# Levels of a c(2×2) cell on Ni(001) and the hopping parameters behind them

## Problem

The surface lattice of Ni(001) is square, with primitive vectors $\mathbf a_1,\mathbf a_2$. The c(2×2) cell of an oxygen overlayer is spanned by

$$\mathbf A_1=\mathbf a_1+\mathbf a_2,\qquad \mathbf A_2=-\mathbf a_1+\mathbf a_2 .$$

A reference calculation uses this cell for a model layer without the oxygen potential. The layer has one real orbital per primitive surface cell, orthonormal orbitals, site energy $e_0$, hopping amplitude $-t_1$ between nearest neighbours and $-t_2$ between second neighbours. All three parameters are real and unknown. Reciprocal vectors obey $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$ and $\mathbf A_i\cdot\mathbf B_j=2\pi\delta_{ij}$.

The following readings are made for the exercise. Energies share one fixed zero and are rounded to steps of $h=$ 0.01 eV.

| Supercell wavevector $\mathbf K$ | Levels (eV) |
|---|---|
| $0$ | −2.77 and −0.26 |
| $\mathbf B_1/2$ | −1.20, twice |
| $(\mathbf B_1+\mathbf B_2)/2$ | −0.89, twice |

The lower state at $\mathbf K=0$ has coefficients $c_A=$ 0.71 on the site at $0$ and $c_B=$ −0.71 on the site at $\mathbf a_1$, rounded to steps of $h_c=$ 0.01.

(a) Derive the folding map. (b) Express the levels through the parameters. (c) Assign the levels at $\mathbf K=0$. (d) Infer the parameters. (e) Carry the rounding errors through. (f) Find the error of sampling the mean band energy at $\mathbf K=0$ alone. (g) Show what an overlayer potential does to the folding.

## Solution

### (a) Folding map (5 marks)

Write $\mathbf A_i=\sum_j M_{ij}\mathbf a_j$ with an integer matrix $M$ and $\det M\neq0$. The vectors

$$\mathbf B_i=\sum_j (M^{-1})^{T}_{ij}\,\mathbf b_j$$

satisfy $\mathbf A_i\cdot\mathbf B_j=2\pi\sum_k M_{ik}(M^{-1})_{kj}=2\pi\delta_{ij}$, so they are the supercell's reciprocal vectors.

Inversion gives $\mathbf b_i=\sum_j M_{ji}\mathbf B_j$. The primitive reciprocal lattice $\Lambda_b$ is therefore a sublattice of the supercell reciprocal lattice $\Lambda_B$. Its cell is $N=|\det M|$ times as large, so $\Lambda_B$ splits into $N$ classes modulo $\Lambda_b$. Let $\mathbf G_0$ denote one representative of each class.

The Hamiltonian commutes with the primitive translations, so its eigenstates can be chosen as Bloch states $\psi_{n\mathbf k}$, with $\mathbf k$ defined modulo $\Lambda_b$. A supercell translation $\mathbf A_i$ multiplies $\psi_{n\mathbf k}$ by $e^{i\mathbf k\cdot\mathbf A_i}$. The state belongs to $\mathbf K$ if and only if $e^{i(\mathbf k-\mathbf K)\cdot\mathbf A_i}=1$ for every $i$, which means $\mathbf k-\mathbf K\in\Lambda_B$. Hence exactly $N$ distinct primitive wavevectors fold onto $\mathbf K$, and

$$\operatorname{spec}H(\mathbf K)=\bigcup_{\mathbf G_0}\{\varepsilon_n(\mathbf K+\mathbf G_0)\},$$

with multiplicities retained.

For the c(2×2) cell,

$$M=\begin{pmatrix}1&1\\-1&1\end{pmatrix},\quad N=2,\quad \mathbf B_1=\tfrac12(\mathbf b_1+\mathbf b_2),\quad \mathbf B_2=\tfrac12(-\mathbf b_1+\mathbf b_2).$$

The two classes are represented by $\mathbf G_0=0$ and $\mathbf G_0=\mathbf Q\equiv\mathbf B_1$. The vector $\mathbf B_2=\mathbf B_1-\mathbf b_1$ lies in the class of $\mathbf Q$.

### (b) Levels (3 marks)

With $x=\mathbf k\cdot\mathbf a_1$ and $y=\mathbf k\cdot\mathbf a_2$, summing the hopping amplitudes over the neighbours gives

$$\varepsilon(\mathbf k)=e_0-2t_1(\cos x+\cos y)-4t_2\cos x\cos y .$$

Adding $\mathbf Q$ to $\mathbf k$ adds $\pi$ to both $x$ and $y$. The map of part (a) then gives:

| $\mathbf K$ | Primitive $\mathbf k$ | Energies |
|---|---|---|
| $0$ | $0$ | $e_0-4t_1-4t_2$ |
| $0$ | $\mathbf Q$ | $e_0+4t_1-4t_2$ |
| $\mathbf B_1/2$ | $\mathbf Q/2,\ 3\mathbf Q/2$ | $e_0$, twice |
| $(\mathbf B_1+\mathbf B_2)/2$ | $\mathbf b_2/2,\ \mathbf b_1/2$ | $e_0+4t_2$, twice |

A direct supercell calculation confirms the union. Take Bloch sums $\sum_{\mathbf R}e^{i\mathbf K\cdot\mathbf R}|\mathbf R+\boldsymbol\tau\rangle$, up to normalisation, with $\boldsymbol\tau=0$ for A and $\boldsymbol\tau=\mathbf a_1$ for B. With $P_i=\mathbf K\cdot\mathbf A_i$ the matrix is

$$H(\mathbf K)=\begin{pmatrix}D&f\\f^*&D\end{pmatrix},\qquad D=e_0-2t_2(\cos P_1+\cos P_2),$$

$$f=-t_1\left(1+e^{-i(P_1-P_2)}+e^{iP_2}+e^{-iP_1}\right).$$

At $\mathbf k=\mathbf K$, $P_1=x+y$ and $P_2=y-x$. Thus $D=e_0-4t_2\cos x\cos y$ and $f=-2t_1e^{-ix}(\cos x+\cos y)$. The eigenvalues $D\pm|f|$ are the pair $\varepsilon(\mathbf K)$, $\varepsilon(\mathbf K+\mathbf Q)$.

### (c) Assignment at K = 0 (3 marks)

The energies leave the sign of $t_1$ open. Since $\cos(x+\pi)=-\cos x$,

$$\varepsilon(\mathbf k+\mathbf Q;t_1)=\varepsilon(\mathbf k;-t_1).$$

Reversing $t_1$ exchanges the two members of each folded pair and leaves the supercell spectrum unchanged at every $\mathbf K$. The coefficients supply the missing information.

A primitive Bloch state has $c_B/c_A=e^{i\mathbf k\cdot\mathbf a_1}$, which is $+1$ at $\mathbf k=0$ and $-1$ at $\mathbf k=\mathbf Q$. The weights of a normalised supercell state on these wavevectors are

$$w_0=\tfrac12|c_A+c_B|^2,\qquad w_{\mathbf Q}=\tfrac12|c_A-c_B|^2 .$$

The levels at $\mathbf K=0$ differ by more than the rounding allows for equal levels, so each is nondegenerate and has $w_0=0$ or $w_0=1$. The two coefficient readings add to zero, and each is off by at most $h_c/2$. Therefore $w_0\le h_c^2/2=$ 5.0 × 10⁻⁵, which leaves $w_0=0$. The lower level belongs to $\mathbf Q$:

$$E_{\mathbf Q}=\text{lower reading},\qquad E_0=\text{upper reading}.$$

### (d) Parameters (4 marks)

Call the reading at $(\mathbf B_1+\mathbf B_2)/2$ $E_X$ and that at $\mathbf B_1/2$ $E_H$. Each coincident pair enters as one reading. With $\mathbf p=(e_0,t_1,t_2)^T$ and $\mathbf E=(E_0,E_{\mathbf Q},E_X,E_H)^T$, the model reads $\mathbf E=A\mathbf p$, where

$$A=\begin{pmatrix}1&-4&-4\\1&4&-4\\1&0&4\\1&0&0\end{pmatrix}.$$

Minimising $|\mathbf E-A\mathbf p|^2$ gives $\hat{\mathbf p}=(A^TA)^{-1}A^T\mathbf E$, or explicitly

$$\hat e_0=\frac{2E_0+2E_{\mathbf Q}+4E_X+3E_H}{11},$$

$$\hat t_1=\frac{E_{\mathbf Q}-E_0}{8},\qquad \hat t_2=\frac{5E_X+E_H-3E_0-3E_{\mathbf Q}}{44}.$$

The inferred values are

- $\hat e_0=$ -1.2018 eV,
- $\hat t_1=$ -0.3137 eV,
- $\hat t_2=$ 0.0782 eV.

Four readings and three parameters leave one consistency condition. The model requires

$$r=\tfrac12(E_0+E_{\mathbf Q})+E_X-2E_H=0 .$$

The readings give $r=$ -0.005 eV. Errors of at most $h/2$ per reading permit $|r|\le2h=$ 0.020 eV, so the condition is met. The four fitted energies also agree with their readings to within $h/2$.

The readings are compared with the folded bands $\varepsilon(\mathbf K)$ and $\varepsilon(\mathbf K+\mathbf Q)$, drawn for the inferred values $\hat e_0=$ -1.2018 eV, $\hat t_1=$ -0.3137 eV and $\hat t_2=$ 0.0782 eV. The path runs straight from $\mathbf K=0$ at $s=0$ to $\mathbf B_1/2$ at $s=1$, and on to $(\mathbf B_1+\mathbf B_2)/2$ at $s=2$. The two bands start from the separate levels at $\mathbf K=0$, meet at $\mathbf B_1/2$ and coincide over the rest of the path, which is why the other two readings each occur twice.

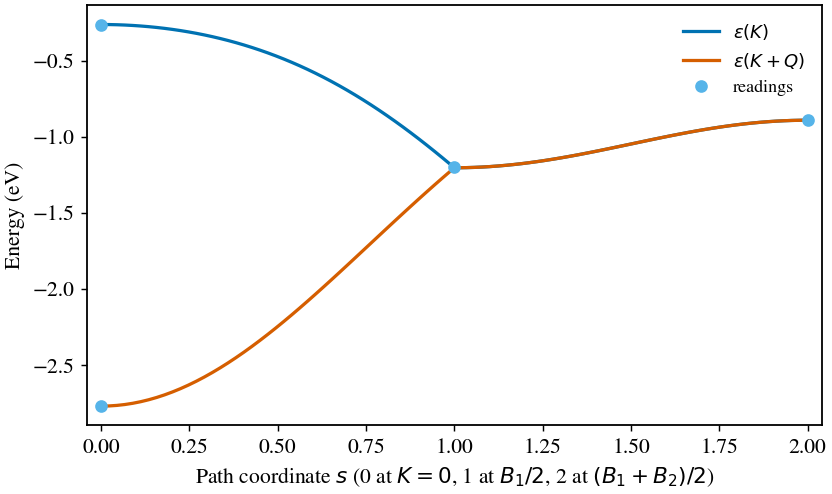

### (e) Propagation of errors (3 marks)

Let $\boldsymbol\eta$ be the vector of rounding errors. Linearity gives

$$\hat{\mathbf p}-\mathbf p=(A^TA)^{-1}A^T\boldsymbol\eta .$$

**Strict bounds.** With $|\eta_i|\le h/2$, the largest error of a parameter is $h/2$ times the sum of the absolute coefficients in its formula:

$$|\delta e_0|\le\frac h2,\qquad |\delta t_1|\le\frac h8,\qquad |\delta t_2|\le\frac{3h}{22}.$$

**Standard errors.** Assume independent rounding errors, uniform between $-h/2$ and $h/2$. Each has variance

$$\sigma^2=\frac1h\int_{-h/2}^{h/2}\eta^2\,d\eta=\frac{h^2}{12}.$$

The covariance matrix follows from the linear relation:

$$\operatorname{Cov}(\hat{\mathbf p})=\sigma^2(A^TA)^{-1}=\sigma^2\begin{pmatrix}3/11&0&1/44\\0&1/32&0\\1/44&0&1/44\end{pmatrix}.$$

| Parameter | Strict bound (meV) | Standard error (meV) |
|---|---|---|
| $e_0$ | 5 | 1.51 |
| $t_1$ | 1.25 | 0.510 |
| $t_2$ | 1.36 | 0.435 |

The strict bound on $t_1$ is smaller than $|\hat t_1|$, so rounding cannot reverse its sign once the levels are assigned. Exchanging the assignments would change $\hat t_1$ by $2|\hat t_1|=$ 0.6275 eV while leaving $\hat e_0$, $\hat t_2$ and $r$ unchanged.

### (f) Sampling at K = 0 alone (1 mark)

For any function $F$ of the band energy, the folding map gives

$$\frac1N\sum_mF(E_m(\mathbf K=0))=\frac1N\sum_{\mathbf G_0}\sum_nF(\varepsilon_n(\mathbf G_0)).$$

Sampling the supercell at $\mathbf K=0$ therefore equals sampling the primitive cell on the $N$-point mesh $\{\mathbf G_0\}$ with equal weights. Here the mesh is $\{0,\mathbf Q\}$, and the mean band energy on it is $e_0-4t_2$.

Over the whole primitive zone the cosine terms average to zero, so the mean is $e_0$. The sampling error is

$$\Delta=-4t_2 .$$

Its inferred value is -0.313 eV, with strict bound $6h/11=$ 5.45 meV and standard error $2\sigma/\sqrt{11}=$ 1.74 meV. At $\mathbf K=\mathbf B_1/2$ both levels equal $e_0$, so sampling at that wavevector gives this model's zone mean without error.

### (g) Adding an overlayer potential (1 mark)

Let the oxygen atoms of the model sit in the fourfold hollows at $(\mathbf a_1+\mathbf a_2)/2$ and its supercell translates, which fills every second hollow. Represent their potential by a change of the second-neighbour hopping amplitude across filled hollows from $-t_2$ to $-(t_2+u)$, with real $u$ and all other parameters kept. Translation by $\mathbf a_1$ exchanges filled and empty hollows, so for $u\ne0$ the Hamiltonian no longer commutes with the primitive translations.

The hops across filled hollows join A sites along $\pm\mathbf A_1$ and B sites along $\pm\mathbf A_2$. The diagonal elements of $H(\mathbf K)$ become $D-2u\cos P_1$ for A and $D-2u\cos P_2$ for B, while $f$ is unchanged. At $\mathbf K=\mathbf B_1/2$, $P_1=\pi$, $P_2=0$, $D=e_0$ and $f=0$. The levels are

$$E_\pm=e_0\pm2|u| .$$

The folded pair, degenerate at $u=0$, splits by $4|u|$. The union of the original primitive energies is then no longer the supercell spectrum; the premise of primitive periodicity in part (a) is required.